## The edge that is jumped over: overshoot in a sequential particle count

An enclosure around an exposure tool is tested against the ISO 3 limit for particles of 200 nm and larger, taken as a given input of 237 particles per cubic metre. Let $E$ be this limit multiplied by the volume sampled so far, and $N$ the number of particles counted in that volume. Two hypotheses are compared:

- $H_0$: the concentration equals the limit, so $N$ is Poisson distributed with mean $E$.
- $H_1$: the concentration is $r$ times the limit, with $r>1$, so the mean is $rE$.

The nominal risk of rejecting under $H_0$ is $a$, and that of accepting under $H_1$ is $b$, with $a+b<1$. Particles arrive independently at a constant rate per volume, each is counted, and the count is compared with the stopping band continuously. Wald's band is

$$
\frac{(r-1)E+\ln\frac{b}{1-a}}{\ln r}<N<\frac{(r-1)E+\ln\frac{1-b}{a}}{\ln r}.
$$

Sampling stops with acceptance at the lower edge and with rejection at or above the upper one. The assumption examined here is that the count stops *on* an edge.

### Where the assumption enters

The logarithm of the likelihood ratio of $H_1$ to $H_0$ is

$$
\Lambda=N\lambda-\mu E,\qquad \lambda=\ln r,\quad \mu=r-1 .
$$

In this variable the band is $-A<\Lambda<B$, with

$$
e^{-A}=\frac{b}{1-a},\qquad e^{-B}=\frac{a}{1-b}.
$$

Let $a_*$ and $b_*$ be the risks that the test really has. The probability of any set of stopped records under $H_1$ is the $H_0$ average of $e^{\Lambda}$ over that set. Applied to the two decisions, this gives

$$
b_*=\langle e^{\Lambda};\text{accept}\rangle_0,\qquad
1-b_*=\langle e^{\Lambda};\text{reject}\rangle_0 .
$$

If $\Lambda=-A$ at every acceptance and $\Lambda=B$ at every rejection, these become $b_*=e^{-A}(1-a_*)$ and $1-b_*=e^{B}a_*$, whose solution is $a_*=a$, $b_*=b$.

The two edges are not alike. Between counts $\Lambda$ falls continuously, so it meets the lower edge without a jump, and

$$
b_*=e^{-A}(1-a_*)
$$

holds under the stated premises. The upper edge is reached by a count, which raises $\Lambda$ by $\lambda$. At rejection $\Lambda$ therefore exceeds $B$ by an overshoot between 0 and $\lambda$, and $a_*\le e^{-B}(1-b_*)$. The equality used for the upper edge is the assumption to be dropped.

### An equation for the true risk

Let $x=B-\Lambda$ be the distance below the upper edge. It starts at $x=B$, and acceptance occurs at $x=A+B$. Let $u(x)$ be the probability of acceptance under $H_0$ from distance $x$. While $E$ grows by $dE$, a count arrives with probability $dE$ and lowers $x$ by $\lambda$; without a count $x$ grows by $\mu\,dE$. Hence

$$
u(x)=(1-dE)\,u(x+\mu\,dE)+dE\,u(x-\lambda),
$$

and to first order in $dE$

$$
\mu u'(x)=u(x)-u(x-\lambda),\qquad u=0\ \text{for}\ x<0,\qquad u(A+B)=1 .
$$

Let $W$ solve the same equation with $W(0^+)=1$. Then $u(x)=W(x)/W(A+B)$, and

$$
1-a_*=\frac{W(B)}{W(A+B)} .
$$

Integration over successive intervals of length $\lambda$ gives the finite sum

$$
W(x)=\sum_{k=0}^{\lfloor x/\lambda\rfloor}\frac{(-1)^k}{k!}\left(\frac{x-k\lambda}{\mu}\right)^{k}e^{(x-k\lambda)/\mu}.
$$

Differentiating term $k$ and multiplying by $\mu$ reproduces that term and, for $k\ge1$, subtracts term $k-1$ evaluated at $x-\lambda$, as the equation requires.

### The first correction

The Laplace transform of $W$ is

$$
\widehat W(s)=\frac{\mu}{D(s)},\qquad D(s)=\mu s-1+e^{-\lambda s}.
$$

Since $e^{\lambda}=r=1+\mu$, $D$ vanishes at $s=0$ and at $s=-1$. For $r>1$ one has $\lambda<\mu<r\lambda$, so the slopes $D'(0)=\mu-\lambda$ and $D'(-1)=\mu-r\lambda$ are nonzero and both zeros are simple.

All other zeros lie to the left of $-1$:

1. On the real axis $D$ is strictly convex, so it has no further real zero, and $D\le0$ on $[-1,0]$.
2. At a nonreal zero $s=\sigma+i\omega$, $e^{-\lambda\sigma}=|1-\mu s|>1-\mu\sigma$. Thus $D(\sigma)>0$, which excludes $-1\le\sigma\le0$.
3. For $\sigma>0$, a zero would require $\mu|s|=|1-e^{-\lambda s}|=\left|s\int_0^\lambda e^{-sv}dv\right|\le\lambda|s|$, which contradicts $\lambda<\mu$.

The condition $|1-\mu s|=e^{-\lambda\sigma}$ also bounds the zeros to the right of any vertical line, so there are finitely many there. The inversion contour can therefore be moved slightly past $-1$. The two residues collected give

$$
W(x)=\frac{\mu}{\mu-\lambda}\left(1-\rho e^{-x}\right)+R(x),\qquad
\rho=\frac{r-1-\ln r}{r\ln r-r+1},
$$

where $R(x)$ decays faster than $e^{-x}$. Dropping $R$ gives the first correction to the risk,

$$
a_*\simeq\frac{\rho e^{-B}(1-e^{-A})}{1-\rho e^{-A-B}} .
$$

Setting $\rho=1$ returns $a_*=a$, so $\rho$ carries the whole effect of the overshoot at this order. Expansion for small $\lambda$ gives $\rho=1-\lambda/3+O(\lambda^2)$.

In the approximation that drops $R$, the nominal risks are restored by moving the upper edge from $B$ to $B+\ln\rho$, provided this stays positive. The factor $\rho e^{-B}$ then becomes $e^{-B}$, which yields $a_*\simeq a$; the lower-edge relation yields $b_*\simeq b$. The corrected rejection boundary is

$$
N_{\rm rej}=\frac{(r-1)E+\ln\frac{1-b}{a}+\ln\rho}{\ln r},
$$

with the acceptance boundary unchanged. As $r\to1$ the shift $\ln\rho/\ln r$ tends to $-1/3$: the rejection line moves down by one third of a particle.

### Size in the ISO 3 enclosure

Let the test be designed with $r=$ 2, $a=$ 0.05 and $b=$ 0.05. Then $\rho=$ 0.794, and the risks of the uncorrected test are as follows.

| Risk | Nominal | First correction | Full sum for $W$ |
|---|---:|---:|---:|
| Reject at the limit, $a_*$ | 0.05 | 0.03969 | 0.03969 |
| Accept at $r$ times the limit, $b_*$ | 0.05 | 0.05054 | 0.05054 |

The first correction to $a_*$ agrees with the full sum within one part in a thousand. The true risk of rejecting an enclosure at the limit is 20.6 percent below its nominal value, while the risk of accepting one at $r$ times the limit is 1.08 percent above its own. The second change follows from the first through $b_*=e^{-A}(1-a_*)$: fewer rejections under $H_0$ mean more acceptances under both hypotheses.

Dropping $R$ from $W$ gives the first correction to the risks, plotted here against the design ratio $r$ for fixed nominal risks $a=$ 0.05 and $b=$ 0.05. Both true risks start from the nominal value as $r\to1$. With growing $r$, $a_*$ falls well below it, while $b_*$ rises only slightly above it.

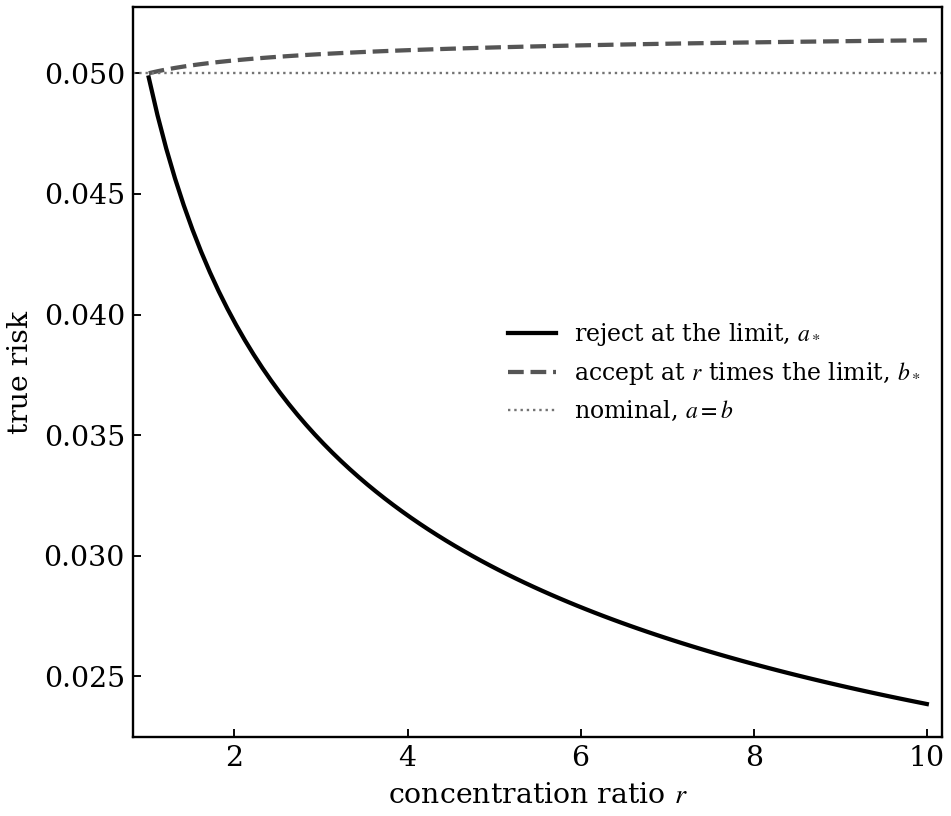

The corrected rejection line lies 0.332 particle below Wald's. In terms of volume, the $n$th particle causes rejection if it arrives no later than

$$
V_n=\frac{n\ln r-B-\ln\rho}{(r-1)\,c_0},
$$

where $c_0$ is the limiting concentration; Wald's line omits $\ln\rho$. The correction thus extends each positive Wald volume by 0.971 litre.

| Particle $n$ | Latest volume, Wald (litre) | Latest volume, corrected (litre) |
|---:|---:|---:|
| 4 | no rejection | 0.246 |
| 5 | 2.20 | 3.17 |
| 6 | 5.12 | 6.10 |
| 7 | 8.05 | 9.02 |

Wald's line needs at least five particles for a rejection. The corrected line also rejects on four, if they arrive within the small initial volume in the first row. Acceptance without any count occurs in both versions after 12.4 litre, because the lower edge is met without overshoot.